\section*{Limits and scaling of the Lagrange--Newton search for a conical-intersection seam}

\subsection*{The step}

Take a free, nonlinear molecule of $N$ atoms, with $3N-6$ internal coordinates $\mathbf R$ and a smooth, real, symmetric two-state Hamiltonian $H(\mathbf R)$. At the current geometry its eigenvalues are $E_1\le E_2$, with half gap $\Delta=(E_2-E_1)/2$. Freeze the eigenvectors there and define, in that basis,
\begin{equation}
\bar E=\frac{H_{11}+H_{22}}{2},\qquad a=\frac{H_{22}-H_{11}}{2},\qquad b=H_{12}.
\end{equation}
Then $\mathbf g=\nabla a$ is half the gradient difference and $\mathbf h=\nabla b$ is the interstate coupling. The gap is $2\sqrt{a^2+b^2}$; at a small displacement $\mathbf d$ from a degeneracy it is $2\sqrt{(\mathbf g\cdot\mathbf d)^2+(\mathbf h\cdot\mathbf d)^2}$ to first order.

\emph{Predict: how many dimensions remain when the gap is closed?}

For independent $\mathbf g$ and $\mathbf h$, the conditions $a=b=0$ leave a seam of $3N-8$ dimensions. To make $\bar E$ stationary on it, set $L=\bar E+\lambda_1a+\lambda_2b$, with Hessian $W$ in the frozen basis. Currently $a=\Delta$ and $b=0$, so linearising $\nabla L=0$ and both constraints gives
\begin{equation}\label{eq:step}
W\,\delta\mathbf R+\mathbf g\,\delta\lambda_1+\mathbf h\,\delta\lambda_2=-\nabla L,\qquad
\mathbf g\cdot\delta\mathbf R=-\Delta,\qquad
\mathbf h\cdot\delta\mathbf R=0 .
\end{equation}
At convergence $\Delta=0$ and $\nabla\bar E=-\lambda_1\mathbf g-\lambda_2\mathbf h$: the gradient projected out of $\mathrm{span}(\mathbf g,\mathbf h)$ vanishes. A geometry-independent rotation of the electronic basis transforms $(a,b)$ orthogonally. With the multipliers transformed alike, $\delta\mathbf R$ is unchanged, so a fixed basis serves equally.

\subsection*{Scales of a Jahn--Teller trimer}

Model Na$_3$ as an equilateral trimer with a breathing coordinate $s$ and a degenerate distortion $z=x+iy=\rho e^{i\phi}$, whose conjugate is $\bar z$. Assume, at all displacements,
\begin{equation}
H=\frac{K_ss^2+K\rho^2}{2}\,\mathbf 1+\begin{pmatrix}u&v\\v&-u\end{pmatrix},\qquad
u+iv=Fz+\frac G2\bar z^2,
\end{equation}
with positive constants and $G<K$. The seams have $3N-8=1$ dimension and run along $s$.

\emph{Predict: which parameters control the step?}

$F$ is an energy per length; $G$, $K$ and $K_s$ are energies per length squared. The length $\ell=F/G$ and the energy $F^2/G$ leave two ratios, $\gamma=G/K$ and $K_s/K$. The $s$ row of \eqref{eq:step} reads $K_s\,\delta s=-K_ss$, so one step gives $s=0$ for any $K_s/K$. The two constraints fix $\delta z$ without $W$. The remaining iteration therefore depends on $w=z/\ell$ alone, with modulus $r=\rho/\ell$.

\subsection*{Small and large distortions}

Taking the modulus of $u+iv$ and expanding,
\begin{equation}
\Delta=F\rho\sqrt{1+r\cos3\phi+\frac{r^2}{4}}=
\begin{cases}
F\rho\left[1+\frac r2\cos3\phi+O(r^2)\right],& r\ll1,\\
\frac12G\rho^2\left[1+\frac2r\cos3\phi+O(r^{-2})\right],& r\gg1.
\end{cases}
\end{equation}
The linear and quadratic couplings are equal in size at $r=2$. They cancel there when $\cos3\phi=-1$, producing three outer seams besides the central one at $z=0$. The outer minima lie $K(2\ell)^2/2$ above the central minimum.

\emph{Predict: does the iteration converge quadratically in both regimes?}

The linearised constraints are $\delta w+\bar w\,\delta\bar w=-w-\bar w^2/2$. For $w'=w+\delta w$ this becomes $w'+\bar w\bar w'=\bar w^2/2$. Eliminating $\bar w'$ with the conjugate equation gives
\begin{equation}\label{eq:map}
w'=\frac{\bar w^2-\bar w w^2}{2(1-r^2)}=
\begin{cases}
\frac12\bar w^2-\frac12\bar w w^2+O(r^4),& r\ll1,\\
\frac12w-\dfrac{\bar w}{2w}+O(r^{-1}),& r\gg1.
\end{cases}
\end{equation}
Small distortions converge quadratically, and for $G\to0$ at fixed $z$ one step reaches the seam. Large distortions, including $F\to0$ at fixed $z$, are halved at leading order, which quarters the gap.

The crossover is a singularity. In the $(x,y)$ plane,
\begin{equation}
|\mathbf g\times\mathbf h|=\left|\frac{\partial(u,v)}{\partial(x,y)}\right|=F^2|1-r^2|,
\end{equation}
so at $r=1$ the two vectors are linearly dependent and \eqref{eq:step} has no unique solution. Assume that no iterate lands on this circle.

\subsection*{Which seam, and how many steps?}

\emph{Predict: where on the real axis does the destination change?}

For real $w$, \eqref{eq:map} reduces to $w'=w^2/[2(1+w)]$. Substituting $t=w/(w+2)$ gives $t'=t^2$, so after $n$ steps
\begin{equation}\label{eq:orbit}
t_n=t_0^{2^n},\qquad w_n=\frac{2t_n}{1-t_n},\qquad
2\Delta_n=\frac{4F^2}{G}\,\frac{|t_n|}{(1-t_n)^2}.
\end{equation}
Starts with $w>-1$ have $|t_0|<1$ and reach the central seam. Starts with $w<-1$ reach $w=-2$, so convergence does not identify the lowest seam.

Now start at a minimum of the lower surface. At fixed $\rho$ the gap is largest for $\cos3\phi=1$, where $E_1=(K-G)\rho^2/2-F\rho$ at $s=0$. Choosing $\phi=0$,
\begin{equation}
\rho_0=\frac{F}{K-G},\qquad w_0=\frac{\gamma}{1-\gamma},\qquad
t_0=\frac{\gamma}{2-\gamma},\qquad \frac{w_1}{w_0}=\frac\gamma2 .
\end{equation}
The start crosses the singular circle at $\gamma=1/2$. Reaching $t_n\le\tau$, for a tolerance $0<\tau<t_0$, takes
\begin{equation}\label{eq:count}
n=\left\lceil\log_2\frac{\ln(1/\tau)}{\ln(1/t_0)}\right\rceil
\end{equation}
steps. With $\epsilon=1-\gamma$,
\begin{equation}
\ln\frac1{t_0}=
\begin{cases}
\ln(2/\gamma)-\gamma/2+O(\gamma^2),&\gamma\ll1,\\
2\epsilon+\frac23\epsilon^3+O(\epsilon^5),&\epsilon\ll1.
\end{cases}
\end{equation}
For weak quadratic coupling the count thus depends on $\gamma$ through a double logarithm. As $\gamma\to1$, each halving of $\epsilon$ asymptotically adds one step.

\subsection*{Numbers for the model trimer}

Assume $F=$ 0.3 eV/\AA, $K=$ 0.6 eV/\AA$^2$ and $G=$ 0.15 eV/\AA$^2$; the results are the model's. Then $\gamma=$ 0.25, and the singular circle has radius $\ell=$ 2 \AA. The outer seams lie at 4 \AA, with minima 4.80 eV above the central one.

\emph{Predict: which regime contains the start?}

Since $w_0=$ 0.333 is below 1, it lies inside the circle, and with $t_0=$ 0.143 it converges quadratically to the central seam. Equation \eqref{eq:orbit} gives:

\begin{center}
\begin{tabular}{ccc}
$n$ & $\rho_n$ (\AA) & gap (eV)\\
\hline
0 & 0.667 & 0.467\\
1 & 0.0833 & 0.0510\\
2 & 0.00167 & 0.00100\\
3 & 6.94 × 10⁻⁷ & 4.16 × 10⁻⁷
\end{tabular}
\end{center}

For $\tau=$ 10⁻⁶, \eqref{eq:count} gives 3 steps. Raising $\gamma$ to an assumed 0.9 moves the start outside the circle, to $w_0=$ 9.0, and the count to 7.

How fast does the count grow as the start moves outward? The plot shows \eqref{eq:count}, before and after rounding up, against $w_0=\gamma/(1-\gamma)$ at fixed $\tau=$ 10⁻⁶, with the two cases above marked as points. Well inside the singular circle the count grows only through a double logarithm, whereas far outside it, where a step merely halves the distortion, each doubling of $w_0$ adds one step.

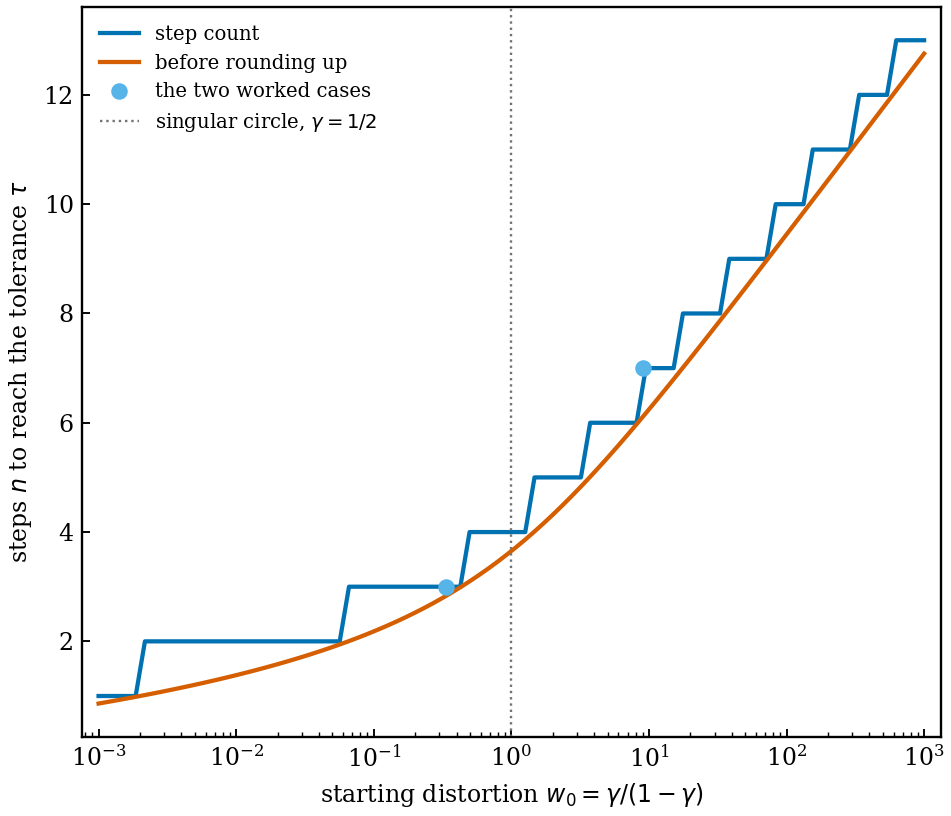

